# Davydov distribution at finite gas temperature

**Student:** Electrons in a DC field collide elastically with a gas at temperature $T$. I want their speed distribution, with every premise on the table first.

**Lecturer:** The electrons have mass $m$ and charge $-e$ with $e>0$. The atoms have mass $M$ and density $N$. The premises are:

1. The gas is Maxwellian at $T$ and has no mean flow. Electrons do not disturb it and do not collide with each other.
2. All collisions are elastic and obey microscopic reversibility. The differential cross-section is $\sigma(v,\chi)$, with scattering angle $\chi$.
3. The plasma is uniform and steady, the field of magnitude $E$ is constant, and there are no sources, losses or magnetic fields.
4. We take the leading order in $m/M\to0$, with $\varepsilon/kT$ and $Me^2E^2/(m^2\nu^2kT)$ held fixed. Here $\varepsilon=mv^2/2$, and
$$\nu(v)=Nv\int\sigma(v,\chi)\,(1-\cos\chi)\,d\Omega$$
is the momentum-transfer collision frequency.

The polar axis points along the force on the electrons, so their acceleration is $a=eE/m>0$. The distribution $f$ is normalised to the electron density, $n=\int f\,d^3v$.

## Two angular terms

**Student:** You will now write $f=f_0(v)+f_1(v)\cos\theta$. Why may you drop the rest of the Legendre series?

**Lecturer:** Premise 4 gives $a/\nu\sim\sqrt{kT/M}$, while $v\sim\sqrt{kT/m}$. Hence $a/(\nu v)=O(\sqrt{m/M})$. The field couples the Legendre component $f_l$ to $f_{l\pm1}$ with strength $a/v$. Collisions damp each component $l\ge1$ at the rate $\nu_l=Nv\int\sigma\,(1-P_l(\cos\chi))\,d\Omega$, whose ratio to $\nu$ we hold fixed in the limit. Each step up in $l$ therefore costs a factor $\sqrt{m/M}$, so $f_l/f_0=O((m/M)^{l/2})$. The term $f_2$ changes the equation for $f_1$ by a relative amount of order $m/M$, and we drop it.

**Student:** Then insert the two terms.

**Lecturer:** The steady Boltzmann equation is $a\,\partial f/\partial v_z=C[f]$, where $C$ is the collision term. Since $\cos\theta=v_z/v$,
$$\frac{\partial f}{\partial v_z}=f_0'\cos\theta+f_1'\cos^2\theta+\frac{f_1}{v}\sin^2\theta ,$$
where a prime means $d/dv$. Over all directions $\cos^2\theta$ averages to $1/3$ and $\sin^2\theta$ to $2/3$. The isotropic part of the equation is
$$\frac{a}{3}\left(f_1'+\frac{2f_1}{v}\right)=\frac{a}{3v^2}\frac{d}{dv}\left(v^2f_1\right)=C_0. \tag{1}$$

For the $\cos\theta$ part, atoms count as fixed scatterers at leading order, so a collision turns the velocity and keeps its magnitude. A direction at angle $\theta$, turned through $\chi$ with azimuth $\phi$, has the new cosine $\cos\theta\cos\chi+\sin\theta\sin\chi\cos\phi$. Its average over $\phi$ is $\cos\theta\cos\chi$. Gain minus loss is then $-\nu f_1\cos\theta$, and
$$af_0'=-\nu f_1,\qquad f_1=-\frac{a}{\nu}f_0'. \tag{2}$$

## The exchange of energy with moving atoms

**Student:** If the atoms are fixed, $C_0$ vanishes and nothing stops the heating.

**Lecturer:** That is why $C_0$ needs the next order. Let $K(\mathbf v\to\mathbf u)$ be the rate, per unit volume of final velocity, at which an electron goes from $\mathbf v$ to $\mathbf u$, averaged over the gas. With $F=\exp(-\varepsilon/kT)$, premises 1 and 2 give detailed balance:
$$F(v)K(\mathbf v\to\mathbf u)=F(u)K(\mathbf u\to\mathbf v).$$
Write $f_0=Fg$, and take a smooth test function $\varphi(v)$ that vanishes near $v=0$ and at large $v$. Collisions change its total by
$$\int\varphi\,C_0\,d^3v=\iint FK\,g(v)\,[\varphi(u)-\varphi(v)]\,d^3u\,d^3v .$$
Exchange the names $\mathbf u$ and $\mathbf v$, use detailed balance, and average the two forms:
$$\int\varphi\,C_0\,d^3v=-\frac12\iint FK\,[g(u)-g(v)]\,[\varphi(u)-\varphi(v)]\,d^3u\,d^3v. \tag{3}$$

**Student:** What does the symmetry buy you?

**Lecturer:** Both brackets are of first order in the energy change $\Delta\varepsilon$. We need its mean square, and no separate calculation of its mean.

In the centre-of-mass frame the electron's speed is unchanged by the collision. If $\mathbf V_c$ is the centre-of-mass velocity, it follows that
$$\Delta\varepsilon=m\mathbf V_c\cdot(\mathbf u-\mathbf v),\qquad \mathbf V_c=\frac{M\mathbf V+m\mathbf v}{M+m}.$$
The atom's velocity $\mathbf V$ is of order $v\sqrt{m/M}$, whereas the recoil part of $\mathbf V_c$ is of order $vm/M$. At leading order $\Delta\varepsilon=m\mathbf V\cdot(\mathbf u-\mathbf v)$, with $|\mathbf u-\mathbf v|^2=2v^2(1-\cos\chi)$.

Each Cartesian component of $\mathbf V$ has variance $kT/M$. For a given $\chi$ the mean square is therefore
$$\langle(\Delta\varepsilon)^2\rangle=\frac{2m^2kT}{M}v^2(1-\cos\chi).$$
Weighting with the collision rate $Nv\sigma\,d\Omega$ gives
$$\int K(\Delta\varepsilon)^2\,d^3u=\frac{2m^2kT}{M}\,\nu v^2. \tag{4}$$

**Student:** And the cubic terms in the product of brackets?

**Lecturer:** Since $\Delta\varepsilon/kT=O(\sqrt{m/M})$, they are at most of order $(m/M)^{3/2}$. The retained term is of order $m/M$.

To first order the brackets are $\Delta\varepsilon\,dg/d\varepsilon$ and $\Delta\varepsilon\,d\varphi/d\varepsilon$. With $d\varepsilon=mv\,dv$,
$$F\frac{dg}{d\varepsilon}=\frac{f_0'}{mv}+\frac{f_0}{kT},\qquad \frac{d\varphi}{d\varepsilon}=\frac{\varphi'}{mv}.$$
Insert these and (4) into (3), with $d^3v=4\pi v^2dv$:
$$\int\varphi\,C_0\,d^3v=-4\pi\int_0^\infty\varphi'\,\frac mM\nu v^3\left(f_0+\frac{kT}{mv}f_0'\right)dv .$$
Integration by parts leaves no boundary term, because $\varphi$ vanishes at both ends. As $\varphi$ is otherwise arbitrary,
$$C_0=\frac1{v^2}\frac{d}{dv}\left[\frac mM\nu v^3\left(f_0+\frac{kT}{mv}f_0'\right)\right]. \tag{5}$$

**Student:** I know a different starting point: an atom at rest takes a fraction $2m/M$ of the electron's energy, on average, in an isotropic collision. You never used that. Is it in (5)?

**Lecturer:** It is the part without $T$. That part describes a drift towards lower speed. Its energy loss per unit time and per electron is $mv\cdot(m/M)\nu v=(2m/M)\nu\varepsilon$.

The direct calculation sets $\mathbf V=0$ in the expression for $\Delta\varepsilon$. Then $\mathbf V_c=m\mathbf v/(M+m)$, and the mean of $\mathbf u-\mathbf v$ at fixed $\chi$ is $-M\mathbf v(1-\cos\chi)/(M+m)$, with $\chi$ taken in the centre-of-mass frame. The mean energy change is
$$-\frac{2mM}{(m+M)^2}\,\varepsilon\,(1-\cos\chi).$$
Its leading order, summed over collisions, is $-(2m/M)\nu\varepsilon$. The two results agree.

## Integrating the balance

**Student:** Now (1) and (5) are both derivatives. Integrating them leaves a constant. Why should it be zero?

**Lecturer:** Equating them gives
$$\frac{d}{dv}\left[\frac a3v^2f_1-\frac mM\nu v^3\left(f_0+\frac{kT}{mv}f_0'\right)\right]=0 .$$
Multiplied by $4\pi$, the bracket is the net number of electrons per unit volume and time that cross the sphere of radius $v$ in velocity space, counted outwards. The number inside is steady, and premise 3 excludes sources and losses there. The net crossing is therefore zero for every $v$.

Set the bracket to zero and replace $f_1$ by (2):
$$-\frac{a^2v^2}{3\nu}f_0'=\frac mM\nu v^3f_0+\frac{kT}{M}\nu v^2f_0'.$$
Multiply by $M/(\nu v^2)$ and collect the derivatives:
$$\left(kT+\frac{Ma^2}{3\nu^2}\right)f_0'=-mv\,f_0 .$$
With $a=eE/m$, separation of variables gives the Davydov distribution:
$$\boxed{\,f_0(v)=C\exp\left[-\int_0^v\frac{m w\,dw}{kT+\dfrac{Me^2E^2}{3m^2\nu(w)^2}}\right]\,} \tag{6}$$
The constant $C$ follows from $4\pi\int_0^\infty f_0v^2dv=n$.

**Student:** So the field simply adds to the gas temperature?

**Lecturer:** It adds to the negative reciprocal of the local slope of $\ln f_0$ against energy. Equation (6) says
$$-\left(\frac{d\ln f_0}{d\varepsilon}\right)^{-1}=kT+\frac{Me^2E^2}{3m^2\nu^2},$$
and the right-hand side depends on energy whenever $\nu$ does.

## Constant collision frequency

**Student:** Then a constant $\nu$ must give one temperature.

**Lecturer:** Yes. The denominator in (6) comes out of the integral, and $f_0=C\exp(-mv^2/2kT_e)$ with
$$kT_e=kT+\frac{Me^2E^2}{3m^2\nu^2}. \tag{7}$$

**Student:** I would trust the factor 3 more if an energy balance gave it too.

**Lecturer:** The drift speed is the average of $v\cos\theta$. By (2) and an integration by parts,
$$w_d=\frac{4\pi}{3n}\int_0^\infty v^3f_1\,dv=-\frac{4\pi a}{3n\nu}\int_0^\infty v^3f_0'\,dv=\frac a\nu .$$
The field supplies the power $maw_d=ma^2/\nu$ per electron.

For the loss, multiply (5) by $mv^2/2$ and integrate by parts. For a Maxwellian, $f_0'=-mvf_0/kT_e$, so the loss per electron is
$$\frac{m^2}{M}\nu\left(1-\frac{T}{T_e}\right)\langle v^2\rangle=\frac{3m}{M}\nu\,k(T_e-T),$$
where $\langle v^2\rangle=3kT_e/m$ was used. Equating gain and loss returns (7).

## Constant free path

**Student:** Hard spheres have a constant cross-section instead. What changes?

**Lecturer:** Scattering is isotropic in the centre-of-mass frame, so the momentum-transfer cross-section equals the total one, $\sigma$. The free path against atoms at rest is $\lambda=1/(N\sigma)$, and $\nu=v/\lambda$. With $v^2=2\varepsilon/m$,
$$\frac{Me^2E^2}{3m^2\nu^2}=\frac{M(eE\lambda)^2}{3m^2v^2}=\frac B\varepsilon,\qquad B=\frac{M(eE\lambda)^2}{6m}.$$
The constant $B$ has the dimension of energy squared. The integral in (6) becomes
$$\int_0^\varepsilon\frac{\eta\,d\eta}{kT\,\eta+B}=\frac{\varepsilon}{kT}-\frac{B}{(kT)^2}\ln\left(1+\frac{kT\,\varepsilon}{B}\right),$$
because $\eta/(kT\eta+B)=1/kT-B/[kT(kT\eta+B)]$. Absorbing a constant factor in the normalisation, we find
$$\boxed{\,f_0\propto\left(\varepsilon+\frac{B}{kT}\right)^{B/(kT)^2}e^{-\varepsilon/kT}\,} \tag{8}$$

**Student:** That looks wrong at high field. The exponential contains the gas temperature, although the electrons are hot.

**Lecturer:** The power in front compensates it. Put $\beta=B/(kT)^2$ and $y=\varepsilon/\sqrt B$, so that $\varepsilon/kT=y\sqrt\beta$. Up to a constant,
$$\ln f_0=\beta\ln\left(1+\frac{y}{\sqrt\beta}\right)-y\sqrt\beta=-\frac{y^2}{2}+\frac{y^3}{3\sqrt\beta}-\dots$$
For $\beta\to\infty$ at fixed $y$, taken after the limit of premise 4, this tends to $-y^2/2$. The result is the Druyvesteyn distribution, $f_0\propto\exp(-\varepsilon^2/2B)$. For $\beta\to0$, (8) tends to the Maxwellian at $T$.

The gas temperature does return in the tail. The negative reciprocal of the local slope is $kT+B/\varepsilon$, which tends to $kT$ for $\varepsilon\gg B/kT$.

**Student:** Can I get the mean energy without evaluating (8) at every point?

**Lecturer:** One relation comes directly from the differential equation $(kT\varepsilon+B)\,df_0/d\varepsilon=-\varepsilon f_0$. The number of electrons per energy interval is proportional to $\sqrt\varepsilon f_0$. Multiply the equation by $\sqrt\varepsilon$ and integrate by parts on the left. The boundary terms vanish, and division by $\int\sqrt\varepsilon f_0\,d\varepsilon$ gives
$$\langle\varepsilon\rangle=\frac32kT+\frac B2\left\langle\frac1\varepsilon\right\rangle. \tag{9}$$
At low field $\langle1/\varepsilon\rangle$ tends to its Maxwellian value $2/kT$. To first order in $\beta$,
$$\langle\varepsilon\rangle_{\rm low}=\left(\frac32+\beta\right)kT .$$
In the Druyvesteyn limit the substitution $t=\varepsilon^2/2B$ turns the moments into gamma functions:
$$\langle\varepsilon\rangle_{\rm high}=\sqrt{2B}\,\frac{\Gamma(5/4)}{\Gamma(3/4)} .$$
Between these limits, the integral over (8) is
$$\langle\varepsilon\rangle=kT\,\frac{\int_0^\infty x^{3/2}(1+x/\beta)^\beta e^{-x}dx}{\int_0^\infty x^{1/2}(1+x/\beta)^\beta e^{-x}dx},\qquad x=\frac{\varepsilon}{kT}. \tag{10}$$

## A hard-sphere gas from low to high field

**Student:** Put numbers in. At which reduced field do the electrons leave the gas temperature?

**Lecturer:** Take a model gas at 300 K with an assumed atomic mass of 30 amu and an assumed hard-sphere cross-section of 10⁻¹⁹ m². The reduced field $E/N$ is given in townsend, where one townsend (Td) is 10⁻²¹ V m². The density cancels, since $E\lambda=(E/N)/\sigma$. Equation (10) and the two limiting formulas give:

| $E/N$ (Td) | $\beta$ | $\langle\varepsilon\rangle$ (eV) | low-field formula (eV) | high-field formula (eV) |
|---|---|---|---|---|
| 0.001 | 0.00136 | 0.0388 | 0.0388 | 9.99 × 10⁻⁴ |
| 0.01 | 0.136 | 0.0418 | 0.0423 | 0.00999 |
| 0.1 | 13.6 | 0.123 | 0.391 | 0.0999 |
| 1 | 1360 | 1.02 | 35.3 | 0.999 |

The thermal value $\frac32kT$ is 0.0388 eV. The change of regime is set by $\beta=1$, which this model reaches at 0.0271 Td. At 0.1 Td the mean energy lies between the two limiting formulas. At 1 Td it exceeds the high-field formula by 2.2 percent.

The mean energy follows the low-field formula at weak fields, bends away from it around $\beta=1$ and approaches the high-field formula at strong fields. The curves show (10) and the two limiting formulas against $E/N$, with the gas temperature held at 300 K, the atomic mass at 30 amu and the cross-section at 10⁻¹⁹ m².

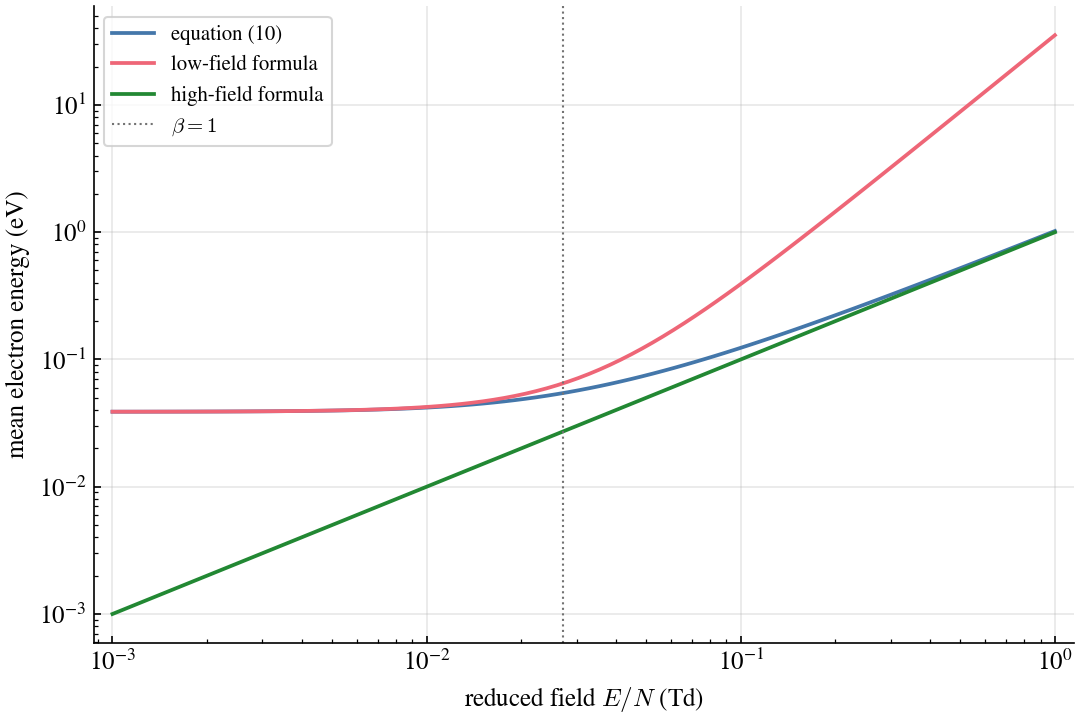

**Student:** At 1 Td, are the small quantities of the derivation still small?

**Lecturer:** Test them at four times the mean energy; a fraction 1.0 × 10⁻⁴ of the electrons lies above it. From (2) and (6), the anisotropy is
$$\frac{f_1}{f_0}=\frac{eE\lambda}{kT+B/\varepsilon},$$
which grows with energy and equals 0.040 there. By (4), the root-mean-square energy change per collision, divided by $kT$, is $2\sqrt{m\varepsilon/(MkT)}$, which equals 0.11 there. Both are below one tenth of unity or close to it, as 0.040 and 0.11 show, and both decrease towards lower energy. For this model gas, the mean electron energy thus rises from 0.0388 eV at 0.001 Td to 1.02 eV at 1 Td.